The multipole surface plasmon of a two-step density profile

1. The model

Electrons of mass m and charge −e fill the region z < a of a doped semiconductor. The background permittivity εε₀ is uniform and continues into an undoped barrier at z > a. The equilibrium density n(z) is prescribed, bounded and neutralised by fixed donors. It equals n_b in the bulk, z < 0, and the layer 0 < z < a is called the selvedge. In SI units the local plasma frequency ω₀(z) is given by ω₀² = ne²/(εε₀m), with bulk value ω_p.

We take linear, undamped, electrostatic response at parallel wave vector q = 0, with time dependence exp(−iωt) and 0 < ω < ω_p. The electron polarisation P(z) gives the current ∂P/∂t and the induced charge density ρ = −P′, where a prime means d/dz. Our premise is the hydrodynamic equation of motion

∂²P/∂t² = (ne²/m)E + β²P″,

in which E is the field along z and the pressure term has the same speed β everywhere. By Gauss's law, D = εε₀E + P is independent of z; its value is set by the applied field. Eliminating E gives

−β²P″ + [ω₀²(z) − ω²]P = ω₀²(z)D.  (1)

No current enters the barrier, so P(a) = 0. Field and charge density are taken to be continuous inside the electron gas, so P and P′ are continuous, and P stays bounded in the bulk.

Predict: how much net charge can an oscillation carry when no field is applied?

Deep in the bulk, P tends to the constant solution P_b = ω_p²D/(ω_p² − ω²). The net induced charge per area is

∫ρ dz = P(−∞) − P(a) = P_b.

It vanishes for D = 0. A free oscillation below ω_p is therefore neutral, and we call it a multipole surface plasmon.

2. The general statement

The response length d⊥ is the centroid of the induced charge, measured from z = 0. Integration by parts gives

d⊥ = ∫zρ dz / ∫ρ dz = [∫ from −∞ to 0 of (P − P_b) dz + ∫ from 0 to a of P dz]/P_b.  (2)

Let φ(z) be a real, decaying solution of (1) with D = 0 at the frequency ω_m. Define, with integrals over all z < a,

I₁ = ∫φ dz,  I₂ = ∫ω₀²φ dz,  I₃ = ∫φ² dz.

Predict: what happens to d⊥ when the drive approaches ω_m?

Multiply (1) by φ and integrate twice by parts:

(ω_m² − ω²)∫φP dz = DI₂.

The part of P along φ is thus φDI₂/[I₃(ω_m² − ω²)]. The rest stays finite, because ω_m² is an isolated, simple eigenvalue. The growing part adds to the numerator of (2) and leaves the denominator unchanged, so

d⊥ = C/(ω_m² − ω²) + finite terms,  C = (1 − ω_m²/ω_p²)I₁I₂/I₃.  (3)

Each neutral mode is a pole of d⊥, provided that neither I₁ nor I₂ vanishes.

3. The smallest profile with a mode

Predict: does a single step, with ω₀ = ω_p up to the barrier, have such a mode?

Multiplying the equation for φ by φ and integrating gives

ω_m²I₃ = ∫(β²φ′² + ω₀²φ²) dz.

Hence ω_m lies above the lowest value of ω₀, and a single step has no mode below ω_p. We add one more step: the selvedge has a uniform density n₁, with 0 < n₁ < n_b, and plasma frequency ω₁. Any mode then lies in ω₁ < ω < ω_p, where we define

k = √(ω² − ω₁²)/β,  κ = √(ω_p² − ω²)/β,  s = sin ka,  c = cos ka.

Two functions make up the mode, a standing wave that vanishes at the barrier and a tail that decays into the bulk:

φ = sin k(a − z) for 0 < z < a,
φ = s exp(κz) for z < 0.

They agree at z = 0, so the field is continuous.

Predict: which condition makes the charge density continuous?

The two slopes at z = 0 are −kc and κs. They are equal when Δ = kc + κs vanishes, that is, when

k cot ka = −κ.  (4)

Predict: does every selvedge have a solution of (4), however thin it is?

Put x = ka and y = κa. Then

y = −x cot x,  x² + y² = R²,  R = a√(ω_p² − ω₁²)/β.

For x > 0, the function −x cot x is positive on the intervals (j − 1/2)π < x < jπ, with j = 1, 2, …. On each it rises from 0 to infinity, while the circle falls as x grows. The j-th interval therefore holds one crossing if R > (j − 1/2)π, and none otherwise. A mode exists if and only if

a√(ω_p² − ω₁²)/β > π/2.  (5)

The critical width is a_c = πβ/[2√(ω_p² − ω₁²)], and a second mode requires a > 3a_c.

One point can be solved by hand. For k = κ, the first root of (4) is ka = 3π/4, which gives a = (3/√2)a_c and ω_m² = (ω_p² + ω₁²)/2.

4. The driven response in closed form

In the selvedge, the constant solution of (1) is rP_b, with r = −ω₁²κ²/(ω_p²k²). The solution that obeys both outer conditions is

P/P_b = r[1 − cos k(a − z)] + A sin k(a − z) for 0 < z < a,
P/P_b = 1 + B exp(κz) for z < 0.

Continuity of P and P′ requires 1 + B = r(1 − c) + As and κB = −k(rs + Ac).

Predict: which denominator will A and B share?

It is Δ, whose zeros are the free modes:

A = {κ − r[κ(1 − c) + ks]}/Δ,  B = −k[c + r(1 − c)]/Δ.

Equation (2) gives d⊥ = B/κ + r(a − s/k) + A(1 − c)/k, which collects into

d⊥ = ra + N/Δ,  (6)
N = (1 − c)κ/k − ck/κ − r[(1 − c)(k/κ + 2κ/k) + s].

At a mode, κ = −kc/s, and therefore

sN = (1 − c)[c + r(1 − c)]/c,  dΔ/d(ω²) = −(a + 1/κ)/(2β²s).

The pole of (6) thus has the strength

C = 2β²(1 − c)[c + r(1 − c)]/[c(a + 1/κ)].  (7)

Predict: does the general formula (3), which uses the free mode alone, give the same strength?

Integrating the two pieces of φ and using (4), we find

I₁ = (1 − c)/k + s/κ = −(1 − c)/(kc),
I₂ = ω₁²(1 − c)/k + ω_p²s/κ,
I₃ = (a + 1/κ)/2.

Since 1 − ω_m²/ω_p² = β²κ²/ω_p², we have (1 − ω_m²/ω_p²)I₂ = −β²k[c + r(1 − c)]. Multiplying by I₁/I₃ reproduces (7). For the first mode both c and r are negative, so C is positive and the pole is present whenever (5) holds.

5. Numbers

Assume a model semiconductor with n_b = 10¹⁹ cm⁻³, n₁ = 2.5 × 10¹⁸ cm⁻³, ε = 12, m equal to 0.1 electron masses, and a = 10 nm. Assume also β² = (3/5)v_F², with the bulk Fermi velocity v_F = ħ(3π²n_b)^(1/3)/m. Then ħω_p = 107 meV, ħω₁ = 53.6 meV, β = 5.98 × 10⁵ m/s and a_c = 6.66 nm.

Predict: how many modes does this selvedge have, and how many remain at half its width?

Here R = 2.36 lies between π/2 and 3π/2, so there is one mode. At half the width R = 1.18 is below π/2, and there is none.

The width a is varied in the figure, which shows the frequencies of the first two modes from (4) with n_b, n₁ and β held fixed. The first mode leaves the bulk plasma frequency at a_c = 6.66 nm and the second at 3a_c = 20.0 nm; below its threshold a mode does not exist, and its curve is drawn flat at ω_p. As the selvedge widens, both frequencies fall towards ω₁ = 0.50ω_p.

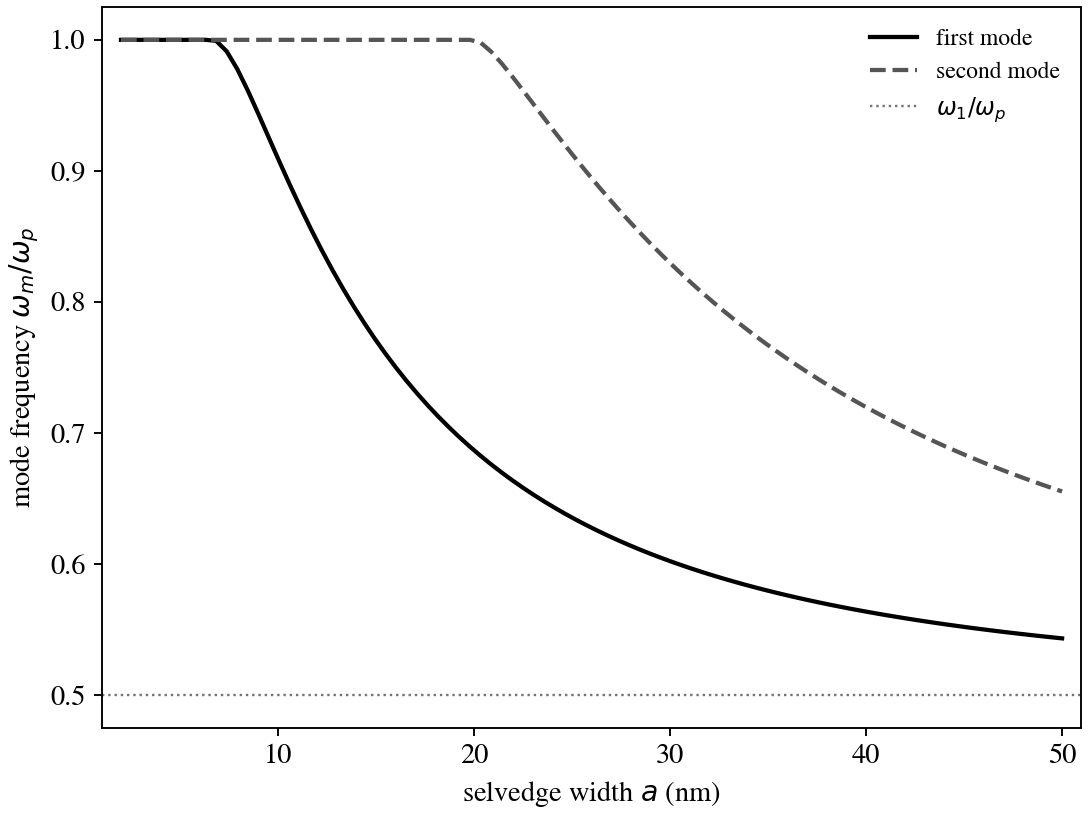

The root of (4) is ka = 2.07, with κa = 1.13. This gives ħω_m = 97.5 meV, or ω_m/ω_p = 0.910. The charge density −φ′ changes sign at the distance π/(2k) = 7.59 nm from the barrier. The charges on the two sides of this plane cancel, and the inner one decays into the bulk over 1/κ = 8.84 nm.

The pole strength is C/ω_p² = 2.60 nm. The table compares the full response (6) with the pole term of (3).

ω/ω_m | d⊥ from (6), nm | C/(ω_m² − ω²), nm
0.9 | 16.1 | 16.6
0.99 | 156 | 158
1.01 | −159 | −156
1.05 | −35.7 | −30.7

Predict: how can the centroid lie beyond the barrier, as it does just below ω_m, when no electron goes there?

The induced charge has both signs. The resonant mode adds a growing dipole moment and no net charge, so the ratio in (2) is not confined to the region that the electrons occupy. It diverges at ω_m and returns with the opposite sign above it.